Rowe's equation of motion, the RPA matrix and the Thouless sum rule

1. Premises and notation

A fixed number N of identical fermions occupies a finite set of orthonormal orbitals, labelled p, q, r, s. The creation and annihilation operators obey c_p c†_q + c†_q c_p = δ_pq, while two creation operators, or two annihilation operators, anticommute. The Hamiltonian is Hermitian and independent of time:

H = Σ t_pq c†_p c_q + ¼ Σ v_pqrs c†_p c†_q c_s c_r.   (1)

The matrix t contains the kinetic energy and the external potential. The antisymmetrised interaction v_pqrs = ⟨pq|v|rs⟩ − ⟨pq|v|sr⟩ changes sign when p and q, or r and s, are exchanged. A star denotes the complex conjugate and a dagger the adjoint.

A one-body operator has the form K = Σ K_pq c†_p c_q. The anticommutation rules give

[c†_p c_q, c†_r c_s] = δ_qr c†_p c_s − δ_ps c†_r c_q,   (2)

so the commutator of two one-body operators is again a one-body operator.

At each line marked "Predict", work out your answer before reading on.

2. The equation of motion

Let |0⟩ be a normalised ground state of H with energy W_0, and let |n⟩ be orthonormal excited eigenstates with energies W_0 + E_n. An excitation operator O†_n is defined by two conditions:

O†_n|0⟩ = |n⟩,   O_n|0⟩ = 0.   (3)

Such an operator exists, because |n⟩⟨0| meets both. The first condition gives

[H, O†_n]|0⟩ = (W_0 + E_n)|n⟩ − W_0|n⟩ = E_n O†_n|0⟩.

Multiply from the left by ⟨0|δO, where δO is an arbitrary operator:

⟨0|δO [H, O†_n]|0⟩ = E_n ⟨0|δO O†_n|0⟩.

Predict: what are the two expectation values with the factors in the opposite order, ⟨0|O†_n δO|0⟩ and ⟨0|[H, O†_n] δO|0⟩?

Both vanish. The adjoint of the second condition in (3) is ⟨0|O†_n = 0, which removes the first. It also gives ⟨0|[H, O†_n] = W_0⟨0|O†_n − ⟨0|O†_n H = 0, which removes the second. Subtracting these zeros turns each product into a commutator and gives Rowe's equation of motion:

⟨0|[δO, [H, O†_n]]|0⟩ = E_n ⟨0|[δO, O†_n]|0⟩.   (4)

The same subtraction expresses orthonormality, and the transition amplitude of an operator F, through commutators:

⟨0|[O_n, O†_n′]|0⟩ = δ_nn′,   ⟨n|F|0⟩ = ⟨0|[O_n, F]|0⟩.   (5)

Equations (4) and (5) rest on (3) and involve no approximation.

3. The Hartree–Fock reference

Let |Φ⟩ be a Slater determinant, and write ⟨T⟩ = ⟨Φ|T|Φ⟩ for any operator T. Its occupied orbitals (holes) are labelled i, j, k and its empty orbitals (particles) a, b. There are d particle–hole pairs, labelled μ = (a,i) and ν = (b,j), with operators

Q†_μ = c†_a c_i,   Q_μ = c†_i c_a.

Since Q_μ|Φ⟩ = 0 and ⟨Φ|Q†_μ = 0, and by (2),

⟨[Q_μ, Q†_ν]⟩ = δ_μν,   [Q_μ, Q_ν] = 0.   (6)

Wick's theorem, taken with respect to |Φ⟩, rewrites (1) as

H = W_HF + Σ h_pq :c†_p c_q: + ¼ Σ v_pqrs :c†_p c†_q c_s c_r:,   (7)

where W_HF = ⟨H⟩ and h_pq = t_pq + Σ_k v_pkqk. The colons move the operators that annihilate |Φ⟩, namely c_a and c†_i, to the right, with the sign of the permutation.

We take |Φ⟩ to be a Hartree–Fock (HF) state of this same H, which means h_ai = 0. Unitary changes of basis among the holes and among the particles then make h diagonal: h_pq = ε_p δ_pq.

Any one-body operator splits as

K = K° + Σ_μ (K_ai Q†_μ + K_ia Q_μ),

where K° collects the hole–hole and particle–particle terms. Acting on |Φ⟩ or on ⟨Φ|, the operator K° multiplies the state by the same number, Σ_i K_ii. Therefore

⟨[K°, T]⟩ = 0 for every operator T.   (8)

Predict: what is ⟨[H, K]⟩ for a one-body operator K?

It is zero. The part K° drops out by (8). For a particle–hole term, ⟨[H, Q†_μ]⟩ = ⟨H Q†_μ⟩. The four-operator term of (7) cannot be fully contracted with the two operators in Q†_μ, so this equals h_ia, which vanishes. The terms in Q_μ follow by complex conjugation. This is Brillouin's theorem:

⟨[H, K]⟩ = 0.   (9)

For one-body operators K and L, define the double-commutator bracket

D(K, L) = ⟨[K, [H, L]]⟩.

Predict: does the order of K and L matter?

The Jacobi identity gives [K, [H, L]] − [L, [H, K]] = [H, [K, L]]. By (2), [K, L] is a one-body operator, so the right side has zero expectation value by (9). The order does not matter. Also, taking the adjoint of a double commutator reverses both commutators, and the two signs cancel. Thus

D(K, L) = D(L, K),   D(K, L)* = D(K†, L†).   (10)

By (8), D(K°, L) = 0, and by the symmetry in (10), D(L, K°) = 0 as well. The hole–hole and particle–particle terms therefore drop out of both arguments of D. For the second argument this conclusion needed the HF condition.

4. The RPA matrix

The random-phase approximation (RPA) is defined by two replacements in (4) and (5). First, |0⟩ is replaced by |Φ⟩. Second, the excitation operator is restricted to

O† = Σ_μ (X_μ Q†_μ − Y_μ Q_μ),   (11)

and δO runs over the 2d operators Q_μ and Q†_μ. From here on, E_n and ⟨n|F|0⟩ denote the quantities that result from these replacements.

Predict: does O annihilate |Φ⟩, as (3) asks of the ground state?

We find O|Φ⟩ = −Σ Y*_μ Q†_μ|Φ⟩, which is nonzero unless Y = 0. The first replacement is thus an approximation, made after the commutators have been formed.

Inserting (11) into (4) produces two d × d matrices:

A_μν = D(Q_μ, Q†_ν),   B_μν = −D(Q_μ, Q_ν).   (12)

By (10), A*_μν = D(Q†_μ, Q_ν) = A_νμ and B_μν = B_νμ. So A is Hermitian and B is symmetric.

To evaluate A, expand the double commutator:

[Q_μ, [H, Q†_ν]] = Q_μ H Q†_ν − Q_μ Q†_ν H − H Q†_ν Q_μ + Q†_ν H Q_μ.

The last two terms annihilate |Φ⟩. In the second, ⟨Φ|Q_μ Q†_ν = δ_μν⟨Φ|. Hence A_μν = ⟨Q_μ H Q†_ν⟩ − W_HF δ_μν, and the constant in (7) cancels. The one-body term of (7) gives ε_a for the particle and −ε_i for the hole. The interaction contributes through the terms that destroy one pair and create one pair. Antisymmetry makes four such terms equal, which cancels the factor ¼ and leaves v_ajib :c†_a c†_j c_b c_i: = v_ajib Q†_μ Q_ν. Therefore

A_μν = (ε_a − ε_i) δ_ab δ_ij + v_ajib.   (13)

Predict: which states does B connect?

Expand in the same way:

[Q_μ, [H, Q_ν]] = Q_μ H Q_ν − Q_μ Q_ν H − H Q_ν Q_μ + Q_ν H Q_μ.

Every term but the second ends in a Q and annihilates |Φ⟩. Hence B_μν = ⟨Q_μ Q_ν H⟩: the matrix B connects the reference to the states with two particles and two holes. Since Q†_ν Q†_μ = c†_a c†_b c_j c_i, four equal terms of (7) again cancel the ¼, and

B_μν = v_abij.   (14)

Now choose δO = Q_μ in (4). By (12) the left side is (AX + BY)_μ, and by (6) the right side is E X_μ.

Predict: which signs appear for δO = Q†_μ?

By (10), D(Q†_μ, Q†_ν) = −B*_μν and D(Q†_μ, Q_ν) = A*_μν. The left side is therefore −(B*X + A*Y)_μ. On the right, ⟨[Q†_μ, −Y_ν Q_ν]⟩ = δ_μν Y_ν gives E Y_μ. The RPA equations are

A X + B Y = E X,
B* X + A* Y = −E Y.   (15)

Let u = (X, Y) be the column with 2d entries, X above Y. With block matrices written row by row, (15) becomes

S u = E η u,   S = [[A, B], [B*, A*]],   η = [[1, 0], [0, −1]].   (16)

The matrix S is Hermitian because A is Hermitian and B is symmetric. The energies E are the eigenvalues of the RPA matrix ηS.

The same algebra applies to any one-body operator K. Assign to it the column u(K) whose upper entries are K_ai and whose lower entries are −K_ia, so that u(O†) = (X, Y). The part K° drops out of the brackets, and (6), (10) and (12) give

D(K†, L) = u(K)† S u(L),   ⟨[K†, L]⟩ = u(K)† η u(L).   (17)

Two consequences follow. A solution of (16) satisfies the equation of motion for every one-body δO. And the normalisation in (5) reads

X†X − Y†Y = 1.   (18)

5. Paired roots and stability

Predict: given one solution (X, Y) with root E, can you construct another by complex conjugation?

Conjugate both equations in (15) and exchange their order:

A Y* + B X* = −E* Y*,
B* Y* + A* X* = E* X*.

These are the equations (15) for the partner column ū = (Y*, X*) with root −E*. Its norm is ū†ηū = Y†Y − X†X = −u†ηu. Real roots therefore come in pairs E and −E with opposite norms. Since ū = −u(O), the partner represents the de-excitation operator.

For a single mode, restrict O† to XC† − YC and δO to C and C†, where C is a one-body operator with ⟨[C, C†]⟩ = 1, such as a normalised combination of several Q_μ. Equations (15) and (18) then hold with numbers A and B, given by (12) with C in place of Q. For real A and B, the determinant of (15) vanishes when E² = A² − B². If A > |B|, the second equation gives Y = −BX/(A + E), and (18) then fixes X, which we take positive:

E = √(A² − B²),   X = √[(A + E)/(2E)],   Y = −BX/(A + E).   (19)

If |B| > |A|, the roots are imaginary.

Predict: which property of the HF energy would guarantee that all roots of (16) are real?

Take a Hermitian one-body operator G and a real parameter θ. The state exp(iθG)|Φ⟩ is again a determinant, since exp(iθG) rotates the orbitals unitarily. Its energy is

⟨exp(−iθG) H exp(iθG)⟩ = W_HF + iθ⟨[H, G]⟩ + ½θ² D(G, G) + terms of order θ³.

The linear term vanishes by (9). We call the reference stable if D(G, G) > 0 for every Hermitian G with a nonzero particle–hole part, and we take stability as a premise from here on.

Stability makes S positive definite. Any nonzero column u equals u(K) for some one-body K, and K = G₁ + iG₂ with Hermitian G₁ and G₂, at least one of which has a nonzero particle–hole part. By (17) and the symmetry of D, the cross terms cancel:

u†Su = D(G₁ − iG₂, G₁ + iG₂) = D(G₁, G₁) + D(G₂, G₂) > 0.

The matrix S then has a positive definite Hermitian square root √S. With w = √S u, equation (16) becomes

(√S η √S) w = E w.

The matrix in brackets is Hermitian and invertible. By the spectral theorem it has 2d real, nonzero eigenvalues and an orthogonal basis of eigenvectors. The corresponding columns u are therefore a basis too. For two of them, u and u′, with u′ belonging to the root E′,

w†w′ = u†Su′ = E′ u†ηu′.

Different basis columns are thus orthogonal with respect to η. For u′ = u the left side is positive, so the norm u†ηu has the sign of the root.

Predict: how many roots can be normalised according to (18)?

Pairing splits the 2d roots into d positive and d negative ones. The d positive roots E_n have positive norm and can be scaled to satisfy (18); they are the excitation energies. Taking their partners as the columns for the negative roots, we have

u_n†ηu_n′ = δ_nn′,   ū_n†ηū_n′ = −δ_nn′,   u_n†ηū_n′ = 0.   (20)

Expand an arbitrary column u in this basis. Multiplication by u_n†η and by ū_n†η gives the coefficients, and hence the completeness relation

u = Σ_n [u_n (u_n†ηu) − ū_n (ū_n†ηu)].   (21)

Here and below, sums over n run over the positive roots.

6. The Thouless sum rule

Let F be a Hermitian one-body operator, so that F_ia = F*_ai. Write F_n for its transition amplitude ⟨n|F|0⟩. From (5) and (17), with X and Y those of mode n,

F_n = ⟨[O_n, F]⟩ = u_n†η u(F) = Σ_μ (X*_μ F_ai + Y*_μ F_ia).   (22)

Predict: what is the corresponding product with the partner column ū_n?

It is ū_n†η u(F) = Σ_μ (Y_μ F_ai + X_μ F_ia) = F*_n. The completeness relation (21) therefore gives

u(F) = Σ_n (F_n u_n − F*_n ū_n).

Apply S, using S u_n = E_n η u_n and S ū_n = −E_n η ū_n:

S u(F) = Σ_n E_n (F_n η u_n + F*_n η ū_n).

Predict: when this is multiplied by u(F)†, do the two members of each pair cancel or add?

They add. Conjugating the two products just found gives u(F)†ηu_n = F*_n and u(F)†ηū_n = F_n, so each member contributes E_n|F_n|²:

u(F)† S u(F) = 2 Σ_n E_n |F_n|².

By (17), the left side is D(F, F), the expectation value of the double commutator of the whole operator F, including its hole–hole and particle–particle terms. This proves the Thouless sum rule:

Σ_n E_n |⟨n|F|0⟩|² = ½ ⟨Φ|[F, [H, F]]|Φ⟩.   (23)

Its premises are that F is a Hermitian one-body operator, that |Φ⟩ is a stable HF state of H, and that A and B are built from this same H with all particle–hole pairs of the orbital space. The left side contains every RPA energy and amplitude, while the right side is an expectation value in a single determinant.

Predict: would (23) survive if we set Y = 0 and solved AX = EX?

Let φ be the column with the d entries F_ai. The orthonormal eigenvectors of A give Σ_n E_n |X_n†φ|² = φ†Aφ. Inserting u(F) = (φ, −φ*) into (17) gives instead

½ D(F, F) = φ†Aφ − Re(φ†Bφ*).

The truncated problem therefore misses the sum rule by Re(φ†Bφ*). The amplitudes Y are what bring this term into the sum.

7. Illustration: the surface plasmon of jellium Na₈

The jellium model of Na₈ consists of N = 8 nonrelativistic electrons, of mass m and charge −e, which repel each other by the Coulomb force. They move in a fixed, uniformly charged sphere of total charge +Ne and radius R = r_s N^(1/3). We assume r_s = 4 a₀, where a₀ is the Bohr radius. In SI units, the potential energy of an electron in the field of the sphere is

U(r) = ½ m ω_M² (r² − 3R²) for r ≤ R,
U(r) = −m ω_M² R³/r for r ≥ R,

where ω_M² = Ne²/(4πε₀mR³) defines the Mie frequency. Both U and its slope are continuous at R. Hence ∇²U = 3mω_M² inside the sphere and ∇²U = 0 outside, with no surface term.

We take the orbital basis to be complete, so that [z, p_z] = iħ. We assume that (23) carries over to this limit with convergent sums, any continuum being included in the sum over n. We also assume a spherically symmetric, closed-shell HF state of spin zero, with density ρ(r). The matrix S then splits into blocks of definite angular momentum and spin, and Sections 5 and 6 apply to each positive definite block. We assume that the block with angular momentum 1 and spin 0 is positive definite.

Two operators whose columns lie in this block are Z = Σ z and P = Σ p_z, summed over the electrons, with [Z, P] = iħN. The operator P generates a rigid shift of the electron cloud against the background. By the surface plasmon we mean the oscillation described by Z and P.

Predict: does the electron–electron repulsion enter [H, Z] or [H, P]?

It enters neither. It commutes with Z because it depends on positions alone, and with P because a common shift leaves all distances unchanged. The kinetic energy and U give

[H, Z] = −iħP/m,   [H, P] = iħ Σ ∂U/∂z.

A second commutator gives D(Z, Z) = ħ²N/m, D(Z, P) = 0 and D(P, P) = ħ² ∫ρ (∂²U/∂z²) d³r. For a spherical density, ∂²U/∂z² may be replaced under the integral by ∇²U/3. With N_in the number of electrons inside the sphere,

D(P, P) = ħ² m ω_M² N_in = ħ² m N Ω²,   where Ω = ω_M √(N_in/N).   (24)

Define the oscillator strengths f_n = 2mE_n|Z_n|²/ħ². The sum rule (23) with F = Z gives

Σ_n f_n = N.   (25)

Predict: what does the sum rule with F = P say about the same strengths?

Put δO = Z in the equation of motion. Its right side is E_n⟨[Z, O†_n]⟩ = E_n Z*_n. By (10), its left side is ⟨[O†_n, [H, Z]]⟩ = (iħ/m)P*_n. Hence |P_n|² = m²E_n²|Z_n|²/ħ² = ½ m E_n f_n. Inserting this and (24) into (23) gives

Σ_n f_n E_n² = N (ħΩ)².   (26)

By (25) and (26), ħΩ is the root-mean-square energy of the RPA dipole spectrum, weighted by oscillator strength. The lowest root with nonzero strength lies at or below ħΩ. If part of the density lies outside the sphere, ħΩ is in turn below ħω_M.

To describe the plasmon as a single mode, restrict O† to XC† − YC and δO to C and C†, where for a length ℓ

C† = (Z/ℓ − iℓP/ħ)/√(2N),   [C, C†] = 1.

The equations then have the single-mode form solved in (19). Definition (12), with C in place of Q, gives

A = ½mΩ²ℓ² + ħ²/(2mℓ²),   B = ½mΩ²ℓ² − ħ²/(2mℓ²).   (27)

Predict: what are the energy and the strength of this mode?

Since A + B = mΩ²ℓ² and A − B = ħ²/(mℓ²), the energy is E = ħΩ for every ℓ. From Z = ℓ√(N/2) (C + C†), the amplitude is ⟨[O, Z]⟩ = ℓ√(N/2) (X + Y), and the strength is

f = N m ℓ² E (X + Y)²/ħ².   (28)

Adding the two equations (15) gives (A + B)(X + Y) = E(X − Y). Multiplying by X + Y and using (18) gives (X + Y)² = E/(A + B) = (A − B)/E. Therefore f = N: the single mode carries the whole sum (25).

The remaining input is N_in. To evaluate it, we replace the HF density by an assumed model density, that of the filled 1s and 1p shells of a harmonic oscillator of length ℓ:

ρ(r) = 2 (1 + 2r²/ℓ²) exp(−r²/ℓ²)/(π^(3/2) ℓ³).

We use this same ℓ in C, which then lowers an oscillator quantum and annihilates the filled-shell determinant. The mean square radius is 3ℓ²/2 for each of the two 1s electrons and 5ℓ²/2 for each of the six 1p electrons, which averages to 9ℓ²/4. We assume that this equals the background's value 3R²/5, so that ℓ = 2R/√15. With x = R/ℓ, integration by parts gives

N_in/N = (1/√π) ∫₀ˣ s²(1 + 2s²) exp(−s²) ds = erf(x) − (2x + x³) exp(−x²)/√π.

The following values belong to this model, with its assumed r_s and density:

Sphere radius: R = 0.423 nm
Oscillator length: ℓ = 0.219 nm
Mie energy: ħω_M = 3.40 eV
Electrons inside the sphere: N_in = 6.77
Matrix elements from (27): A = 3.87 eV and B = 2.27 eV
Roots from (19): ±E, with E = 3.13 eV
Amplitudes from (19): X = 1.057 and Y = −0.3435

The norm is X² − Y² = 1.118 − 0.118 = 1. The 1.23 electrons outside the sphere place the plasmon 8.0 percent below the Mie energy.

Predict: what happens to the energy and the strength if Y is dropped?

With X = 1 and Y = 0, the energy becomes A = 3.87 eV, which here lies above the Mie energy. Equation (28) then gives the strength NA/(A − B) = 19.4, more than twice the number of electrons. With Y kept, the plasmon lies at 3.13 eV, the factor (X + Y)² is 0.510, and (28) gives f = 8, the value required by the Thouless sum rule.

The RPA strength stays flat at f = N in the plot of (28) against the length ℓ in C, with the density, and hence ħΩ = 3.13 eV, held fixed. With Y dropped, the strength NA/(A − B) rises with ℓ and meets the sum rule only at ℓ = √(ħ/(mΩ)) = 0.156 nm, where B vanishes. The length of the model density, 0.219 nm, lies beyond this crossing, where B is positive and dropping Y overestimates the strength.

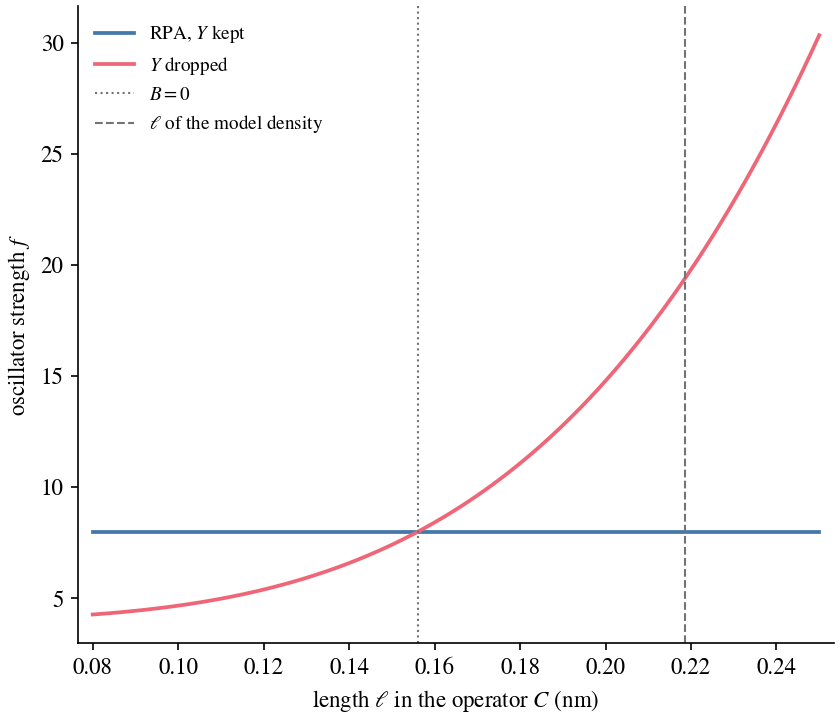

